Two-point Anderson mixing and its reduction to the secant method

Statement

Let g map the real input vector x of a self-consistent calculation to its output, with residual F = g(x) − x. For two iterates with ΔF = Fₙ − Fₙ₋₁ ≠ 0, define

x̄ = xₙ − θ(xₙ − xₙ₋₁), F̄ = Fₙ − θΔF.

Anderson mixing minimises the Euclidean norm |F̄| and steps to xₙ₊₁ = x̄ + βF̄, with mixing parameter β. The minimiser is

θ = Fₙ·ΔF/|ΔF|². (1)

In one dimension F̄ = 0, β drops out, and the step is the secant step

xₙ₊₁ = xₙ − Fₙ(xₙ − xₙ₋₁)/ΔF. (2)

Let F be twice continuously differentiable near a root x*, with F′ and F″ nonzero there. For distinct starting points sufficiently near x* but different from it, the errors eₙ = xₙ − x* vanish with order p = (1 + √5)/2:

|eₙ₊₁|/|eₙ|^p → |C|^(p−1), C = F″(x*)/(2F′(x*)). (3)

Proof

The parabola |F̄|² = |Fₙ|² − 2θFₙ·ΔF + θ²|ΔF|² has its minimum at (1). In one dimension θ = Fₙ/ΔF, giving F̄ = 0 and (2). Subtracting x*,

eₙ₊₁ = Cₙeₙeₙ₋₁, Cₙ = (Fₙ/eₙ − Fₙ₋₁/eₙ₋₁)/ΔF.

Cₙ is a second divided difference over a first, so the mean value theorem gives Cₙ = F″(ξ)/(2F′(η)), with ξ and η in the interval spanned by xₙ₋₁, xₙ and x*. This is bounded near x*, so small errors contract and Cₙ → C.

Then Lₙ = −ln|Ceₙ| obeys Lₙ₊₁ = Lₙ + Lₙ₋₁ + o(1). Since p² = p + 1, the difference Dₙ = Lₙ₊₁ − pLₙ obeys Dₙ = −Dₙ₋₁/p + o(1). As p > 1, Dₙ → 0, which is (3).

Inverse problem

A LiH model has two orthonormal orbitals (Li, H), two cores of charge +1, and two electrons in the lower level of

Ĥ = t[[z, −1], [−1, −z]], z = a − ux, t > 0,

where x is the input Mulliken charge of Li in elementary charges. A calculation starts at x₀ = 0, takes one linear step x₁ = βF₀ with β = 0.5, and continues by Anderson mixing. Its charges, made up for this exercise, are x₁ = 0.416 and x₂ = 0.640, each with rounding error at most 0.0005. Find a, u and x*.

Solution

The lower level has projector [1 − Ĥ/(t√(1 + z²))]/2. With w its Li diagonal element, the output charge is

g = 1 − 2w = z/√(1 + z²),

independent of t. Its inverse is z = Z(g) = g/√(1 − g²). Equation (2) gives F₁ = F₀(1 − x₁/x₂), so the outputs were

g₀ = x₁/β, g₁ = x₁ + (x₁/β)(1 − x₁/x₂).

Hence

a = Z(g₀) = 1.500, u = [a − Z(g₁)]/x₁ = 1.201.

Because u > 0, F decreases monotonically and has a single root, x* = 0.6092, where C = 0.326. Continuing (2) gives e₃ = −0.00188, e₄ = −1.89 × 10⁻⁵ and e₅ = 1.16 × 10⁻⁸, so e₅/(e₄e₃) = 0.326.

The secant step (2) from x₀ and x₁ to x₂ is drawn with the residual F(x) of the model, for a = 1.500 and u = 1.201. The line through the first two iterates crosses zero at x₂ = 0.640. Because F is concave here, it falls below this line beyond x₁, so the step overshoots the root x* = 0.6092.

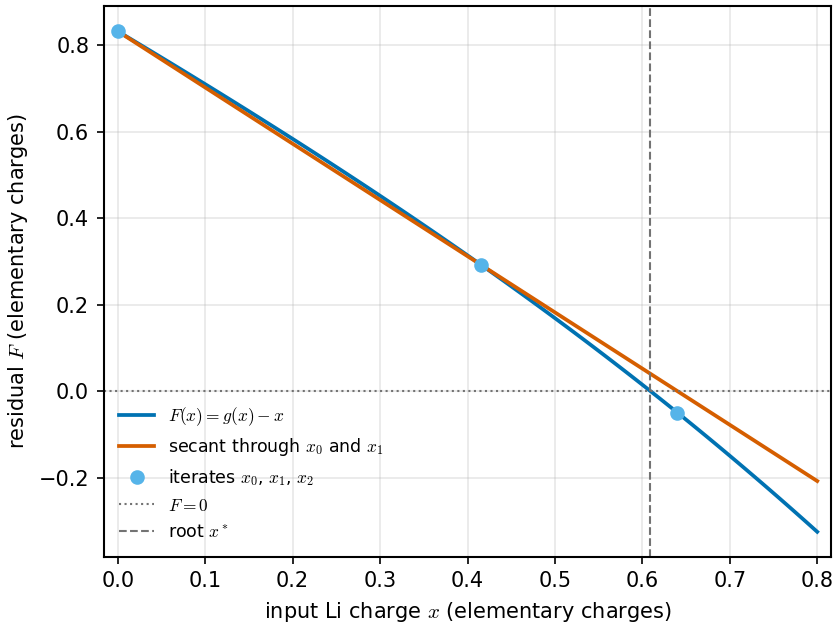

Error propagation

To first order, with Z′(g) = (1 − g²)^(−3/2),

δg₁ = [1 + (1 − 2x₁/x₂)/β]δx₁ + x₁²δx₂/(βx₂²),

δa = Z′(g₀)δx₁/β = 11.7 δx₁,

δu = [δa − Z′(g₁)δg₁ − uδx₁]/x₁ = 22.6 δx₁ − 5.75 δx₂.

Differentiating Z(x*) = a − ux* gives

δx* = (δa − x*δu)/[Z′(x*) + u] = −0.632 δx₁ + 1.09 δx₂.

Adding the magnitudes of the rounding contributions bounds the model's errors to first order:

|δa| ≤ 0.0059, |δu| ≤ 0.014, |δx*| ≤ 8.6 × 10⁻⁴.

The charge is better determined than either parameter; the contributions of δx₁ through a and through u partly cancel in it.